\section*{How a thin double-gate sheet responds near threshold}

\textbf{Question.} A silicon sheet 5 nm thick lies between two connected gates, each behind 1 nm of oxide. At 300 K it holds 2 × 10¹¹ electrons per cm$^2$. One of four things is then changed: the sheet is made 10 nm thick, both oxides are made 2 nm thick, the gate voltage rises by 20 mV, or the channel potential rises by 20 mV. Does the electron charge grow or shrink, and by what factor?

\subsection*{Model and conventions}

The sheet is undoped and wide, and the potential $\psi$ varies across its thickness, along $x$, with $x=0$ at the midplane. Electrons follow the classical Boltzmann law
\begin{equation}
n=n_i\,e^{(\psi-V)/v_t},\qquad v_t=\frac{kT}{q},
\end{equation}
where $V$ is the electron quasi-Fermi potential, constant across the sheet. Quantum confinement, holes and fixed charges are left out of the model. $Q>0$ is the magnitude of the electron charge per area of the whole sheet, and $C_{\mathrm{ox}}$ is the capacitance per area of one oxide. By symmetry each gate balances $Q/2$, so
\begin{equation}
V_g-\Delta\phi-\psi_s=\frac{Q}{2C_{\mathrm{ox}}},
\label{gate}
\end{equation}
with surface potential $\psi_s$ and gate work-function offset $\Delta\phi$. The values of $n_i$, $\Delta\phi$ and $T$ stay fixed in all four changes.

The sheet is given the static dielectric constant of bulk silicon, 11.7 (compiled value at 300 K, Ioffe Institute). The oxide has an assumed relative permittivity of 4. The numerical results below are therefore those of the model.

\subsection*{The charge law}

To lowest order in $Q$ the electrons fill the sheet evenly, with charge density $Q/t_{\mathrm{si}}$. Poisson's equation $\psi''=qn/\varepsilon_{\mathrm{si}}$ then gives a parabola,
\begin{equation}
\psi(x)=\psi(0)+\frac{Q\,x^2}{2\varepsilon_{\mathrm{si}}t_{\mathrm{si}}}.
\end{equation}
The surface lies $Qt_{\mathrm{si}}/(8\varepsilon_{\mathrm{si}})$ above the midplane. The average over the thickness lies $Qt_{\mathrm{si}}/(24\varepsilon_{\mathrm{si}})$ above it. Hence
\begin{equation}
\psi_s-\langle\psi\rangle=\frac{Q\,t_{\mathrm{si}}}{12\,\varepsilon_{\mathrm{si}}}.
\end{equation}
The total charge is $Q=qn_it_{\mathrm{si}}\langle e^{(\psi-V)/v_t}\rangle$. To first order in the variation of $\psi$, the logarithm of the averaged exponential equals the averaged exponent, so $\langle\psi\rangle-V=v_t\ln[Q/(qn_it_{\mathrm{si}})]$. Inserting both relations into \eqref{gate} gives
\begin{equation}
V_g-V=\Delta\phi+v_t\ln\frac{Q}{q n_i t_{\mathrm{si}}}
+Q\left[\frac{1}{2C_{\mathrm{ox}}}+\frac{t_{\mathrm{si}}}{12\,\varepsilon_{\mathrm{si}}}\right].
\label{law}
\end{equation}
The body acts as a capacitance $12\varepsilon_{\mathrm{si}}/t_{\mathrm{si}}$ in series with the two oxides, which together give $2C_{\mathrm{ox}}$. Here these are 0.249 F/m$^2$ and 0.0708 F/m$^2$. The thickness also stands inside the logarithm, so the constant term changes when the sheet is made thicker.

\subsection*{An equation for the response}

Let $Q_0$ be the charge before the change and $r=Q_1/Q_0$ the factor sought. Two pure numbers measure the linear voltage drops at charge $Q_0$ in units of $v_t$:
\begin{equation}
a=\frac{Q_0}{2C_{\mathrm{ox}}v_t},\qquad
b=\frac{Q_0\,t_{\mathrm{si}}}{12\,\varepsilon_{\mathrm{si}}v_t},\qquad
\lambda=a+b.
\end{equation}
Before the change, $a=$ 0.175 and $b=$ 0.0499. From \eqref{law}, $dV_g/d\ln Q=v_t(1+\lambda)$ at $Q_0$. Since $\lambda<1$, the logarithm supplies the larger part of this slope; this is what ``near threshold'' means here.

Let index 0 denote the old dimensions and index 1 the new ones, with $Q_0$ kept in both $\lambda_0$ and $\lambda_1$. If $V_g-V$ changes by $\delta$, subtracting \eqref{law} before the change from \eqref{law} after it gives
\begin{equation}
\ln r+\lambda_1(r-1)=D,\qquad
D=\ln\frac{t_1}{t_0}+\frac{\delta}{v_t}+\lambda_0-\lambda_1,
\label{response}
\end{equation}
where $t_0$ and $t_1$ are the sheet thicknesses.

The left side increases with $r$ and vanishes at $r=1$. The sign of $D$ is therefore the sign of the response. Since $r-1\ge\ln r$, there is also an estimate of the size that needs no equation solver:
\begin{equation}
\ln r\le\frac{D}{1+\lambda_1}.
\label{bound}
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{A. Thicker sheet.} Two effects compete. More volume is available to the electrons, which adds $\ln(t_1/t_0)$ to $D$. The larger body drop subtracts $b_1-b_0$. The first term is 0.693 and the second 0.0499, so the charge grows. It grows by less than the thickness ratio: at $r=t_1/t_0$ the left side of \eqref{response} already exceeds $D$.

\textbf{B. Thicker oxides.} The oxide drop at the old charge would rise, while the available gate voltage is unchanged. $D=a_0-a_1$ is negative, and the charge shrinks.

\textbf{C. Higher gate voltage.} $D=\delta/v_t$ is positive, and the charge grows. Part of the added voltage falls across the oxides and the body, so the factor stays below $e^{\delta/v_t}=$ 2.17.

\textbf{D. Higher channel potential.} A rise in $V$ lowers $V_g-V$ by the same amount, so $D$ is the negative of its value in C. The charge shrinks. The bounds \eqref{bound} for C and D have opposite logarithms, and both are strict because $r\ne1$. Hence $r_Cr_D<1$: on a logarithmic scale the fall is larger than the rise.

\subsection*{Calculation}

Equation \eqref{response} is solved by the Lambert function $W$, defined by $We^W=z$ on its positive branch for $z>0$:
\begin{equation}
r=\frac{1}{\lambda_1}\,W\!\left(\lambda_1e^{\lambda_1+D}\right).
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
Change & $D$ & Estimate of $r$ & $r$ from \eqref{response} & $r$ from \eqref{closed}\\
\hline
A. Thicker sheet & 0.643 & 1.66 & 1.61 & 1.62\\
B. Thicker oxides & −0.175 & 0.882 & 0.881 & 0.880\\
C. Higher $V_g$ & 0.774 & 1.88 & 1.81 & 1.81\\
D. Higher $V$ & −0.774 & 0.532 & 0.515 & 0.514
\end{tabular}
\end{center}

The estimate is the upper bound \eqref{bound}. All four signs agree with the reasoning. In case A, leaving out the body term in \eqref{law} would give $r=$ 1.75 instead of 1.61. The series capacitance of the body thus takes away part of the gain from the larger volume.

The new sheet thickness $t_1$ is varied in the plot of the charge factor $r$ for change A, with the initial thickness 5 nm, the oxides 1 nm thick, the temperature 300 K and the initial density 2 × 10¹¹ cm$^{-2}$ held fixed. The charge grows with thickness over the range shown, but both solutions stay below the ratio $t_1/t_0$ once the sheet is thickened. The gap between them, which is the gain lost to the body term, widens as the sheet gets thicker.

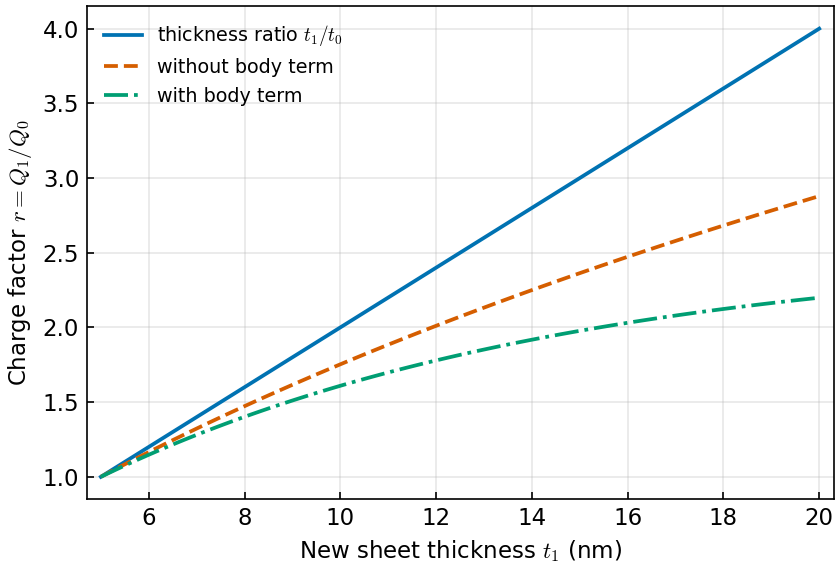

\subsection*{Check without the expansion in $Q$}

The last column uses the full solution of Poisson's equation in the same model,
\begin{equation}
\psi(x)=\psi(0)-2v_t\ln\cos\frac{2\beta x}{t_{\mathrm{si}}},\qquad
\beta\tan\beta=\frac{Q\,t_{\mathrm{si}}}{8\,\varepsilon_{\mathrm{si}}v_t}\equiv s,
\end{equation}
with $0<\beta<\pi/2$. Integrating the electron density and eliminating $\psi(0)$ gives
\begin{equation}
V_g-V=\Delta\phi+v_t\ln\frac{Q}{qn_it_{\mathrm{si}}}
+v_t\ln\frac{2\beta}{\sin2\beta}+\frac{Q}{2C_{\mathrm{ox}}}.
\label{closed}
\end{equation}
For small $s$,
\begin{equation}
\ln\frac{2\beta}{\sin2\beta}=\frac{2s}{3}-\frac{2s^2}{15}+\dots
\end{equation}
The first term, multiplied by $v_t$, is $Qt_{\mathrm{si}}/(12\varepsilon_{\mathrm{si}})$, which confirms the factor 12. The second term is smaller than the first by the factor $s/5$ and has the opposite sign. This factor is 0.015 in the starting state and 0.048 after change A. For all four changes, the factors $r$ from \eqref{response} and \eqref{closed} agree within 1 percent.